\section*{Conventions and premises}

I work in hartree atomic units, so lengths are in bohr and energies in hartree. The system is a pair of electrons in a singlet state with a normalised spatial function $\psi(\mathbf r_1,\mathbf r_2)$; the spin factor is normalised and integrates to one. I define the intracule density $h$ and the extracule density $d$ by
\begin{equation}
h(\mathbf u)=\int\!\!\int |\psi|^2\,\delta\big(\mathbf u-(\mathbf r_1-\mathbf r_2)\big)\,d\mathbf r_1 d\mathbf r_2 ,
\qquad
d(\mathbf R)=\int\!\!\int |\psi|^2\,\delta\big(\mathbf R-\tfrac12(\mathbf r_1+\mathbf r_2)\big)\,d\mathbf r_1 d\mathbf r_2 .
\end{equation}
Both integrate to one, because I count one pair. Their radial forms are
\begin{equation}
f(u)=u^2\!\int h(\mathbf u)\,d\Omega_u ,\qquad D(R)=R^2\!\int d(\mathbf R)\,d\Omega_R .
\end{equation}
The wavefunction under study is the Slater product
\begin{equation}
\psi=\phi(r_1)\phi(r_2),\qquad \phi(r)=\sqrt{\frac{z^3}{\pi}}\,e^{-zr},\qquad z>0 .
\end{equation}
Each electron then has the density $\rho(r)=\phi^2=(z^3/\pi)e^{-2zr}$.

\section*{Step 1: reduce the intracule to a double integral}

The delta function sets $\mathbf r_2=\mathbf r_1-\mathbf u$. Writing $\mathbf r$ for $\mathbf r_1$ and $s=|\mathbf r-\mathbf u|$, I have
\begin{equation}
h(u)=\int \rho(r)\,\rho(s)\,d\mathbf r .
\end{equation}
This depends on the length of $\mathbf u$ alone, since $\rho$ is spherical. I put the polar axis along $\mathbf u$. At fixed $r$, the relation $s^2=r^2+u^2-2ru\cos\theta$ gives $s\,ds=ru\sin\theta\,d\theta$, and $s$ runs from $|r-u|$ to $r+u$. The azimuth contributes $2\pi$, so
\begin{equation}
h(u)=\frac{2\pi}{u}\int_0^\infty r\,\rho(r)\,dr\int_{|r-u|}^{r+u}s\,\rho(s)\,ds .
\end{equation}

The product of exponentials depends on $r+s$, which suggests $p=r+s$ and $q=r-s$. Then $rs=(p^2-q^2)/4$ and $dr\,ds=\tfrac12\,dp\,dq$. The three inequalities translate one by one: $s\ge u-r$ is $p\ge u$, $s\ge r-u$ is $q\le u$, and $s\le r+u$ is $q\ge -u$. Hence
\begin{equation}
h(u)=\frac{2\pi}{u}\,\frac{z^6}{\pi^2}\int_u^\infty dp\,e^{-2zp}\int_{-u}^{u}\frac{p^2-q^2}{8}\,dq .
\end{equation}

\section*{Step 2: do the integrals}

The inner integral is
\begin{equation}
\int_{-u}^{u}\frac{p^2-q^2}{8}\,dq=\frac{u}{4}\Big(p^2-\frac{u^2}{3}\Big),
\end{equation}
which cancels the factor $1/u$:
\begin{equation}
h(u)=\frac{z^6}{2\pi}\int_u^\infty\Big(p^2-\frac{u^2}{3}\Big)e^{-2zp}\,dp .
\end{equation}
With $a=2z$, integration by parts gives
\begin{equation}
\int_u^\infty p^2e^{-ap}dp=e^{-au}\Big(\frac{u^2}{a}+\frac{2u}{a^2}+\frac{2}{a^3}\Big),\qquad
\int_u^\infty e^{-ap}dp=\frac{e^{-au}}{a}.
\end{equation}
The two $u^2$ terms combine to $2u^2/(3a)$. Taking out $2/a^3=1/(4z^3)$, I obtain
\begin{equation}
h(u)=\frac{z^3}{8\pi}\Big(1+2zu+\frac{4z^2u^2}{3}\Big)e^{-2zu}.
\end{equation}
Multiplication by $4\pi u^2$ gives the closed radial intracule
\begin{equation}
f(u)=\frac{z^3u^2}{6}\big(3+6zu+4z^2u^2\big)e^{-2zu}.
\end{equation}

\section*{Step 3: all moments at once}

For real $n>-3$ every term is a gamma integral, $\int_0^\infty u^{m}e^{-2zu}du=\Gamma(m+1)/(2z)^{m+1}$. I take out $\Gamma(n+3)$ and collect the powers of $2z$:
\begin{equation}
\langle u^n\rangle=\frac{\Gamma(n+3)}{6(2z)^n}\Big[\frac38+\frac{6(n+3)}{16}+\frac{4(n+3)(n+4)}{32}\Big].
\end{equation}
The bracket equals $(n^2+10n+24)/8$, and the quadratic factorises, so
\begin{equation}
\langle u^n\rangle=\frac{\Gamma(n+3)\,(n+4)(n+6)}{48\,(2z)^n}.
\end{equation}
Setting $n=0$ returns one, as the normalisation requires. The cases $n=-1$ and $n=1$ are
\begin{equation}
\Big\langle\frac1u\Big\rangle=\frac{5z}{8},\qquad \langle u\rangle=\frac{35}{16z}.
\end{equation}
I can check $n=2$ without the intracule. The electrons are independent and $\rho$ is spherical, so $\langle\mathbf r_1\cdot\mathbf r_2\rangle=0$ and $\langle u^2\rangle=2\langle r^2\rangle=6/z^2$. The moment formula gives the same.

For the most probable separation I set $t=zu$ and differentiate:
\begin{equation}
\frac{d}{dt}\Big[\frac{t^2}{6}(3+6t+4t^2)e^{-2t}\Big]=\frac t3\,e^{-2t}\big(3+6t+2t^2-4t^3\big).
\end{equation}
The coefficients of the cubic change sign once, so by Descartes' rule it has one positive root $t_m$. Since $f$ is positive for $u>0$ and vanishes at both ends, its maximum lies at $u_m=t_m/z$.

\section*{Step 4: the extracule image}

Here I return to a general $\psi$ and assume
\begin{equation}
\psi(\mathbf r_1,-\mathbf r_2)=\pm\,\psi(\mathbf r_1,\mathbf r_2)
\end{equation}
for all positions, with one fixed sign. In the definition of $d$ I substitute $\mathbf r_2\to-\mathbf r_2$. The Jacobian has modulus one, and $|\psi|^2$ is unchanged for either sign, so
\begin{equation}
d(\mathbf R)=\int\!\!\int|\psi|^2\,\delta\big(\mathbf R-\tfrac12(\mathbf r_1-\mathbf r_2)\big)\,d\mathbf r_1d\mathbf r_2 .
\end{equation}
In three dimensions $\delta(\mathbf x/2)=8\,\delta(\mathbf x)$. With $\mathbf x=2\mathbf R-(\mathbf r_1-\mathbf r_2)$ this becomes
\begin{equation}
d(\mathbf R)=8\,h(2\mathbf R).
\end{equation}
The radial form follows from $R^2\cdot 8=2\,(2R)^2$:
\begin{equation}
D(R)=2f(2R),\qquad \langle R^n\rangle=2^{-n}\langle u^n\rangle ,
\end{equation}
the second relation holding whenever the moments exist.

The Slater product meets the premise with the plus sign, because $\phi$ depends on $r$ alone. Its extracule is therefore
\begin{equation}
D(R)=\frac{4z^3R^2}{3}\big(3+12zR+16z^2R^2\big)e^{-4zR},\qquad \langle R\rangle=\frac{35}{32z}.
\end{equation}

\section*{Step 5: what the product lacks at coalescence}

Expanding $h$ about $u=0$, I find that the linear terms cancel:
\begin{equation}
h(u)=\frac{z^3}{8\pi}\Big(1-\frac{2z^2u^2}{3}+\dots\Big),\qquad h'(0)=0 .
\end{equation}
For a bound eigenfunction of the nonrelativistic Coulomb Hamiltonian, Kato's cusp condition gives $h'(0)=h(0)$ for the spherically averaged intracule. The product has $h(0)>0$, so it violates this condition for every $z$.

To see what a cusp does to the image relation, I take the trial function
\begin{equation}
\psi_\gamma=N\phi(r_1)\phi(r_2)\,(1+\gamma u),\qquad \gamma>0,
\end{equation}
with $N$ its normalisation constant. The new factor depends on $u$ alone, so the intracule becomes $h_\gamma(u)=N^2(1+\gamma u)^2h(u)$. Hence $h_\gamma'(0)/h_\gamma(0)=2\gamma$, and $\gamma=\tfrac12$ restores the cusp condition. The premise of Step 4 now fails, since $\mathbf r_2\to-\mathbf r_2$ turns $|\mathbf r_1-\mathbf r_2|$ into $|\mathbf r_1+\mathbf r_2|$.

I evaluate both densities at the origin. The definitions give
\begin{equation}
h_\gamma(0)=\int|\psi_\gamma(\mathbf r,\mathbf r)|^2d\mathbf r,\qquad
d_\gamma(0)=8\int|\psi_\gamma(\mathbf r,-\mathbf r)|^2d\mathbf r .
\end{equation}
In the first, $u=0$; in the second, $u=2r$. Both carry the weight $\phi^4\propto e^{-4zr}$, for which the mean of $r$ is $3/(4z)$ and the mean of $r^2$ is $3/(4z^2)$. Therefore
\begin{equation}
\frac{d_\gamma(0)}{8h_\gamma(0)}=1+\frac{3\gamma}{z}+\frac{3\gamma^2}{z^2}>1 .
\end{equation}
For this family the excess of $d(0)$ over $8h(0)$ is a signature of the correlation factor, and it vanishes as $\gamma\to0$.

\section*{Step 6: fix the screened exponent}

For a fixed point nucleus of charge $Z$ I need the energy of the product. Since $\phi'=-z\phi$, each electron has kinetic energy $\tfrac12\int|\nabla\phi|^2d\mathbf r=z^2/2$. Its nuclear attraction is $-Z\langle1/r\rangle=-Zz$. The repulsion is $\langle1/u\rangle$ from Step 3. The sum is
\begin{equation}
E(z)=z^2-2Zz+\frac{5z}{8}.
\end{equation}
Setting $E'(z)=0$ gives
\begin{equation}
z_s=Z-\frac{5}{16},\qquad E(z_s)=-z_s^2 ,
\end{equation}
a minimum because $E''=2>0$. The unscreened choice is $z=Z$. Completing the square shows that it lies higher by $(Z-z_s)^2=(5/16)^2$, whatever the value of $Z$.

\section*{Numerical illustration: Be$^{2+}$}

I set $Z=4$ and evaluate the product at both exponents. All entries are in atomic units.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & unscreened & screened \\
\hline
$z$ & 4 & 3.6875 \\
$h(0)=z^3/(8\pi)$ & 2.55 & 2.00 \\
$u_m=t_m/z$ & 0.417 & 0.452 \\
$\langle u\rangle=35/(16z)$ & 0.547 & 0.593 \\
$\langle R\rangle=35/(32z)$ & 0.273 & 0.297 \\
$\langle1/u\rangle=5z/8$ & 2.50 & 2.30 \\
$E(z)$ & −13.500 & −13.598 \\
\hline
\end{tabular}
\end{center}

The mean separation grows from 0.289 to 0.314 \AA{} on screening, a factor $Z/z_s=1.085$. The repulsion falls from 68.03 to 62.71 eV, while the total energy drops by 2.66 eV. Screening stretches the intracule and the extracule by the same factor, so $d(\mathbf R)=8h(2\mathbf R)$ holds in both columns, and so does $h'(0)=0$: changing the exponent rescales the pair distribution but creates no cusp.

Each extracule curve peaks at half the distance and twice the height of the intracule curve with the same exponent, as $D(R)=2f(2R)$ requires. The plot shows both radial densities of the Slater product for $Z=4$, with the unscreened exponent $z=Z$ and the screened exponent $z_s=3.6875$. Screening lowers every peak and moves it outward, but only slightly.

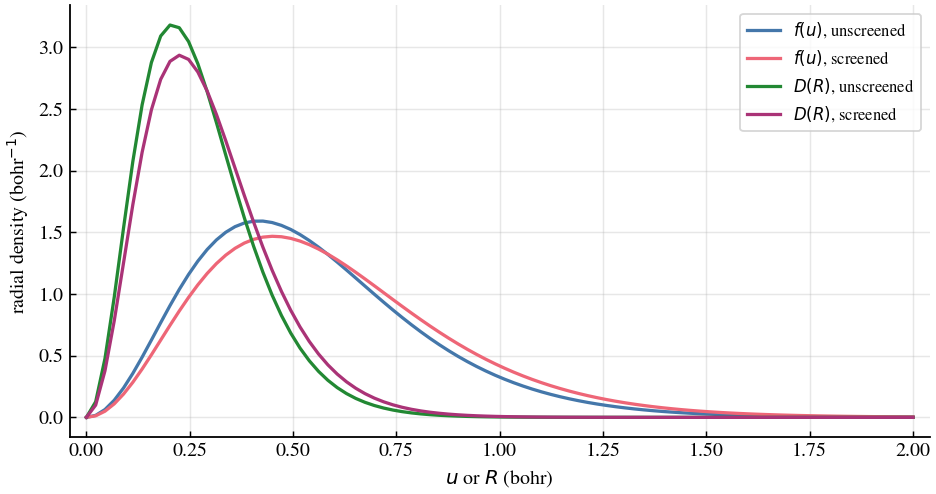

